**Gas inventory and the coverage-utilisation trade-off**

**1. Premises and the result**

Well-mixed reactor, volume V, gas density n(t) of a hafnium precursor. Constant temperature and pumping speed S (volume per time). Adsorption is irreversible and first order in free sites. Coverage θ runs from 0 to 1, with the same value on all reacting surfaces, walls included. Start: θ = 0, n = 0.

Symbols:
- N: molecules taken up by the whole surface A at θ = 1.
- C = A s₀ v̄/4: initial uptake conductance; s₀ is the initial sticking probability, v̄ = √(8kT/πm) the mean thermal speed.
- D = C/S.
- L = −ln(1 − θ).
- Q: feed rate, molecules per time, constant unless stated otherwise.
- U: molecules adsorbed divided by molecules delivered.

Two balances:

(1) N dθ/dt = C n (1 − θ)

(2) V dn/dt = Q − S n − C n (1 − θ)

Quasi-steady assumption: set V dn/dt = 0 in (2). Then

n = Q / {S [1 + D(1 − θ)]}.

Insert into (1), separate and integrate:

Q t₀/N = ∫₀^θ [1 + D(1 − θ′)] / [D(1 − θ′)] dθ′ = θ + L/D.

Here t₀ is the quasi-steady feed time to coverage θ. Since Nθ molecules have adsorbed,

(3) U₀ = θ/(θ + L/D) = θ/[θ − ln(1 − θ)/D].

L/θ = 1 + θ/2 + θ²/3 + … grows with θ, so U₀ falls as the target coverage rises. That is the trade-off.

**2. Where the assumption enters**

Keep V dn/dt. Equation (1) gives, with no assumption about n(t),

∫ n dt = (N/C) L.

Integrate (2) from the start to time t:

(4) Q t = Nθ + N L/D + V n(t).

The three terms are molecules adsorbed, pumped away and still in the gas. The quasi-steady step deletes the third. Its whole effect on the dose is this end-point inventory.

**3. First correction**

Scale the variables:
- τ = V/S, the residence time; s = t/τ.
- t_f = N S/(C Q), the site-filling time at density Q/S.
- δ = τ/t_f = V C Q/(S² N).
- y = n S/Q.

The balances become

dθ/ds = δ y (1 − θ),  dy/ds = 1 − a y,  a = 1 + D(1 − θ).

The quasi-steady density is y₀ = 1/a. Equation (4) becomes

(5) Q t/N = θ + (L + δ y)/D.

To first order in δ, y may be replaced by y₀. Proof: let z = y₀ − y. Then

dz/ds = −a z + dy₀/ds,  dy₀/ds = D y₀² δ y (1 − θ).

At the start z = 1/(1 + D) > 0. The source dy₀/ds is not negative, so z stays positive and y < y₀ ≤ 1. The source is therefore at most Dδ. With a ≥ 1,

(6) 0 < y₀ − y ≤ e^(−s)/(1 + D) + Dδ.

By (5), s ≥ (L + Dθ)/δ. At fixed θ > 0 the exponential vanishes faster than any power of δ as δ → 0. Replacing y by y₀ thus changes δy at order δ² or smaller.

The corrected utilisation is

(7) U₁ = θ / {θ + [L + δ/(1 + D(1 − θ))]/D} = U₀/(1 + r),

r = δ y₀/(L + Dθ) = y₀ τ/t₀.

To first order, U = U₀(1 − r). The relative extra dose r is the residence time over the quasi-steady feed time, times y₀. Because y < y₀, r is an upper bound on the true extra dose, and the true U lies between U₁ and U₀.

In feed time the correction is t − t₀ = y τ: less than one residence time, whatever the target.

**4. Size for low sticking and fast pumping**

Model system; every value in this list is assumed.
- Temperature 550 K; precursor mass 400 amu.
- Initial sticking probability s₀ = 10⁻⁴.
- Reacting area 0.2 m²; saturation uptake 2.5 molecules per nm².
- Volume 0.005 m³; pumping speed 0.05 m³/s.
- Feed 5 × 10¹⁹ molecules per second.

Derived values:
- v̄ = 171 m/s
- C = 8.53 × 10⁻⁴ m³/s
- D = 0.0171
- τ = 0.100 s
- t_f = 0.586 s
- δ = 0.171

The last two columns bracket the true extra dose. The lower bound uses (6) with s replaced by its minimum (L + Dθ)/δ.

| θ | U₀ (%) | U₁ (%) | extra dose, lower bound (%) | extra dose r (%) |
|---|---|---|---|---|
| 0.5 | 1.22 | 0.980 | 23.6 | 24.1 |
| 0.8 | 0.841 | 0.761 | 10.4 | 10.5 |
| 0.95 | 0.538 | 0.509 | 5.64 | 5.66 |
| 0.99 | 0.365 | 0.352 | 3.68 | 3.69 |

At θ = 0.95 the quasi-steady feed time is 1.77 s. The gas inventory adds 0.0999 s, which raises the dose by 5.66 %.

The relative correction shrinks down the table: the inventory stays below VQ/S while the pumped amount N L/D grows without bound as θ → 1.

The quasi-steady U₀ falls over the whole plotted range, whereas the corrected U₁ first rises, passes through a maximum below θ = 0.5 and then approaches U₀ from below. The curves show (3) and (7) against the coverage at which the feed stops, with D = 0.0171 and δ = 0.171 held fixed at the values of the model system. The true utilisation lies between them.

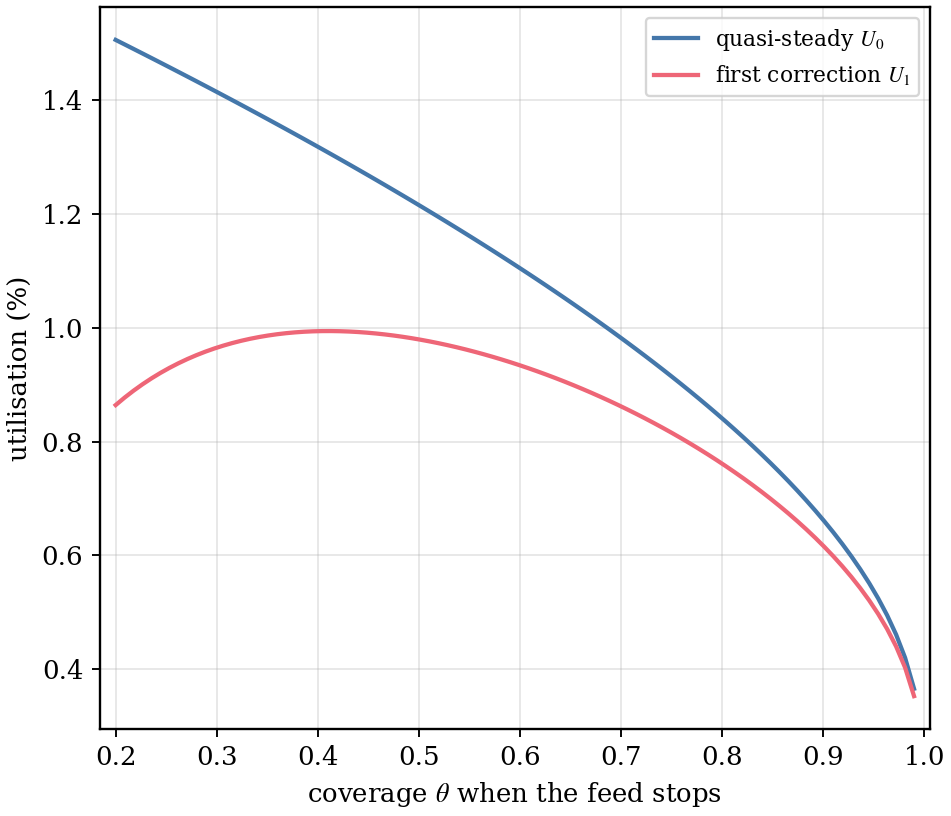

Scaling: δ is proportional to s₀/S² at fixed V, Q, A and N. Low sticking and fast pumping both reduce δ. They also reduce D, and with it U₀.

**5. The short-dose end**

For s → 0 the gas is still filling the reactor: y ≈ s, θ ≈ δs²/2, and the dose is Q t/N = δs/D. Hence

U ≈ D s/2.

Utilisation during the feed starts at zero. Equation (3) instead starts at D/(1 + D). The first correction (7) does not cover this end, because it was derived at fixed θ > 0 with δ → 0.

**6. When the correction cancels**

Stop the feed and let the remaining gas react or leave through the pump, with C and S unchanged. Then n → 0. Integrate (2) over feed and purge together, for any pulse shape Q(t):

∫ Q dt = N(θ_f + L_f/D),

where θ_f is the coverage after the purge and L_f = −ln(1 − θ_f). The inventory term is gone at both ends. Equation (3) holds with θ = θ_f, without the quasi-steady assumption.

In the model, stop the feed at θ = 0.95. To first order in δ, θ_f follows from

Dθ_f + L_f = Dθ + L + δ y₀.

This gives θ_f = 0.9578. The utilisation is 0.509 % when the feed stops and 0.514 % after the purge.

So the meaning of θ decides the formula:
- Coverage at the moment the feed stops: use (7), within the first order in δ.
- Coverage after a complete purge: use (3).